# Greedy wafer selection by posterior variance

## Premises and conventions

I have a lot of $n$ wafers, $V=\{1,\dots,n\}$, that has left a deep silicon etch. The latent output $f_i$ is the true trench depth of wafer $i$ at a fixed site. A soft sensor supplies a Gaussian prior, and scatterometry supplies noisy readings of the wafers I choose. I assume:

- $f=(f_1,\dots,f_n)$ is Gaussian with mean $\mu$ and covariance matrix $K$. Both are known and stay fixed during the selection.
- A reading is $y_i=f_i+\varepsilon_i$. The $\varepsilon_i$ are Gaussian with mean zero and common variance $s^2>0$, independent of each other and of $f$.
- Each wafer is read at most once, and I may read $m$ wafers, $1\le m\le n$.

For $A\subseteq V$, $K_A$ is the block of $K$ with rows and columns in $A$, and $k_i$ is the column of covariances $K_{ji}$ with $j\in A$. I write $M_A=K_A+s^2I$, which is positive definite because $K_A$ is positive semidefinite and $s^2>0$. The determinant of the empty matrix is 1. Logarithms are natural, so information is in nats.

The claim has two parts. The function

$$F(A)=\tfrac12\log\det\!\left(I+K_A/s^2\right)$$

is monotone and submodular. Reading, $m$ times in a row, the unread wafer with the largest posterior variance of $f_i$ gives at least the fraction $1-1/e$ of the largest $F$ that any $m$ wafers can give.

## Step 1: F is the information about the latent depths

The mutual information between $f$ and the readings $y_A$ is the entropy of $y_A$ minus its entropy given $f$. A Gaussian vector with nonsingular covariance $\Sigma$ has differential entropy $\frac12\log\det(2\pi e\,\Sigma)$, with lengths expressed in one fixed unit. The covariance of $y_A$ is $M_A$. Given $f$, what remains is noise with covariance $s^2I$. Hence

$$I(f;y_A)=\tfrac12\log\frac{\det(2\pi e\,M_A)}{\det(2\pi e\,s^2I)}=\tfrac12\log\det\!\left(I+K_A/s^2\right)=F(A).$$

The unit of length cancels. This is information about the whole vector $f$, unread wafers included. Also $F(\varnothing)=0$.

## Step 2: the gain from one more wafer

I first need the posterior variance. Define the residual

$$r_i=f_i-\mu_i-k_i^{T}M_A^{-1}(y_A-\mu_A).$$

The covariance of $f_i$ with $y_A$ is $k_i^T$, since the noise is independent of $f$. The covariance of $r_i$ with $y_A$ is therefore $k_i^T-k_i^TM_A^{-1}M_A=0$. Jointly Gaussian variables with zero covariance are independent, so $r_i$ keeps its distribution once $y_A$ is known. Its variance is the posterior variance of $f_i$:

$$v_i(A)=K_{ii}-k_i^{T}M_A^{-1}k_i .$$

Now take $i\notin A$. The block determinant formula, applied to $M_{A\cup\{i\}}$ with its invertible block $M_A$, gives

$$\det M_{A\cup\{i\}}=\det M_A\,\left(K_{ii}+s^2-k_i^TM_A^{-1}k_i\right)=\det M_A\,\left(s^2+v_i(A)\right).$$

Since $F(A)=\frac12\log\det M_A-|A|\log s$, subtraction yields the gain

$$\Delta_i(A)=F(A\cup\{i\})-F(A)=\tfrac12\log\!\left(1+\frac{v_i(A)}{s^2}\right).$$

## Step 3: monotonicity

A variance is nonnegative, so $v_i(A)\ge0$ and $\Delta_i(A)\ge0$. Adding wafers one at a time then gives $F(A)\le F(B)$ whenever $A\subseteq B$.

## Step 4: submodularity

Submodularity means that a wafer gains no more when it is added to a larger set: $\Delta_i(B)\le\Delta_i(A)$ for $A\subseteq B$ and $i\notin B$. By Step 2 it suffices to show $v_i(B)\le v_i(A)$.

I compare predictors. Any affine predictor of $f_i$ from $y_A$ has an error equal to $r_i$ plus an affine function of $y_A$. The two parts are independent and $r_i$ has mean zero, so the mean square error is $v_i(A)$ plus the mean square of the second part. Thus $v_i(A)$ is the smallest mean square error among affine predictors from $y_A$. Each such predictor is also an affine predictor from $y_B$, with zero weights on the readings in $B\setminus A$. The minimum over the larger family cannot be larger, which proves $v_i(B)\le v_i(A)$.

For the numerical work I also want the update after one reading. Let $c_{ik}(A)=K_{ik}-k_i^TM_A^{-1}k_k$ be the posterior covariance, so that $c_{ii}=v_i$. Given $y_A$, a new reading $y_j$ with $j\notin A$ has variance $v_j(A)+s^2$ and covariance $c_{ij}(A)$ with $f_i$. Conditioning the posterior Gaussian on this single reading, by the same residual argument, gives

$$c_{ik}(A\cup\{j\})=c_{ik}(A)-\frac{c_{ij}(A)\,c_{jk}(A)}{v_j(A)+s^2}.$$

At $k=i$ the subtracted term is a square over a positive number, so the decrease of the variance is explicit.

## Step 5: largest variance is largest gain

The noise variance $s^2$ is common to all wafers, and $\frac12\log(1+v/s^2)$ increases with $v$. The unread wafer with the largest $v_i(A)$ is therefore one with the largest gain $\Delta_i(A)$. The variance rule is the greedy algorithm for $F$, with ties broken in any way.

The formula for $v_i(A)$ contains no readings. With $K$ and $s^2$ fixed, I can list all $m$ wafers before the first one is measured.

## Step 6: the guarantee

Let $A_t$ be the greedy set after $t$ picks, with $A_0=\varnothing$. Let $S$ be a set of $m$ wafers with the largest information, $F^*=F(S)$. Fix $t<m$ and list the wafers of $S\setminus A_t$ as $j_1,\dots,j_q$, where $q\le m$. Monotonicity and a telescoping sum give

$$F^*-F(A_t)\le F(A_t\cup S)-F(A_t)=\sum_{r=1}^{q}\Delta_{j_r}\!\left(A_t\cup\{j_1,\dots,j_{r-1}\}\right).$$

By submodularity each term is at most $\Delta_{j_r}(A_t)$. Every $j_r$ is unread at this stage, so the greedy pick gains at least as much:

$$\Delta_{j_r}(A_t)\le F(A_{t+1})-F(A_t).$$

There are at most $m$ terms and the greedy gain is nonnegative, hence

$$F^*-F(A_t)\le m\left[F(A_{t+1})-F(A_t)\right].$$

With the gap $\delta_t=F^*-F(A_t)$, the bracket is $\delta_t-\delta_{t+1}$. Rearranging,

$$\delta_{t+1}\le\left(1-\frac1m\right)\delta_t .$$

The factor is nonnegative, so I may iterate from $\delta_0=F^*$ through $m$ picks:

$$F(A_m)\ge\left[1-\left(1-\frac1m\right)^{m}\right]F^* .$$

Finally, $e^{-x}$ is convex and lies on or above its tangent $1-x$ at $x=0$. Setting $x=1/m$ and raising both nonnegative sides to the power $m$ gives $(1-1/m)^m\le1/e$. Because $F^*\ge0$,

$$\boxed{F(A_m)\ge\left(1-\frac1e\right)\max_{|B|=m}F(B)}$$

The premises used are a fixed Gaussian prior, independent noise of common variance, and a greedy choice among unread wafers.

## Numerical illustration: three wafers out of five

I take a model lot of five etched wafers and a budget of $m=3$ scatterometry readings. The soft sensor is linear in three dimensionless etch-trace features, the scaled deviations of chamber pressure, bias power and gas flow:

$$f_i=\mu_i+a\,x_i^{T}w,\qquad K_{ij}=a^2\,x_i^{T}x_j .$$

The three components of $w$ are independent standard Gaussians. I use an assumed depth sensitivity $a=$ 40 nm and an assumed reading noise $s=$ 20 nm. The features are given data of the model lot:

| Wafer | Pressure | Bias power | Gas flow |
|---|---|---|---|
| 1 | 1.3 | 0 | 0 |
| 2 | 0 | 1.2 | 0.1 |
| 3 | 0.1 | 0 | 1.2 |
| 4 | 1.0 | 1.0 | 0 |
| 5 | 0.5 | -0.4 | 0.6 |

The update of Step 4 gives the posterior standard deviations $\sqrt{v_i}$, in nm, before each pick:

| Wafer | Before pick 1 | Before pick 2 | Before pick 3 |
|---|---|---|---|
| 1 | 52 | 38.8 | 38.7 |
| 2 | 48.2 | 36 | 35.9 |
| 3 | 48.2 | 48.1 | read |
| 4 | 56.6 | read | read |
| 5 | 35.1 | 35.0 | 25.9 |

The largest entries select wafer 4, then wafer 3, then wafer 1. By Step 2 the three gains are 1.10, 0.957 and 0.778 nats, with the sum 2.83 nats.

To find the best triple I evaluate $F$ for all ten:

| Wafers | $F$ (nats) | Wafers | $F$ (nats) |
|---|---|---|---|
| 1, 2, 3 | 2.94 | 1, 4, 5 | 2.41 |
| 1, 2, 4 | 2.36 | 2, 3, 4 | 2.78 |
| 1, 2, 5 | 2.50 | 2, 3, 5 | 2.30 |
| 1, 3, 4 | 2.83 | 2, 4, 5 | 2.41 |
| 1, 3, 5 | 2.32 | 3, 4, 5 | 2.55 |

The best triple is 1, 2, 3. The greedy triple 1, 3, 4 misses it because wafer 4 has the largest prior variance, yet its features overlap with those of wafers 1 and 2. The ratio of greedy to best information is

$$\frac{F(\{1,3,4\})}{F(\{1,2,3\})}=$$ 0.965.

The guarantee for $m=3$ is $1-(2/3)^3=$ 0.704, and the bound for every $m$ is $1-1/e=$ 0.632. In this model lot the variance rule is suboptimal and satisfies both bounds.

The information from wafers 1, 3, 4 is compared with that from the best triple at each reading noise $s$, with the features and $a=$ 40 nm held fixed. The ratio stays well above both bounds throughout the plotted range. It falls short of 1 at low noise and reaches 1 at high noise, where 1, 3, 4 is itself the best triple.

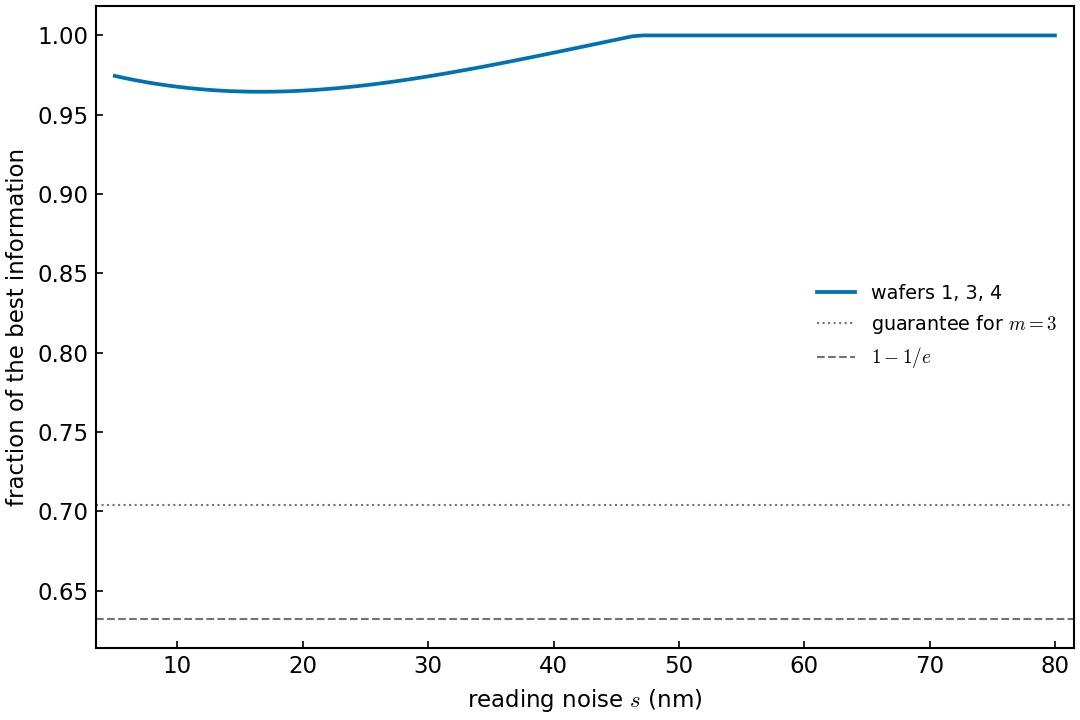

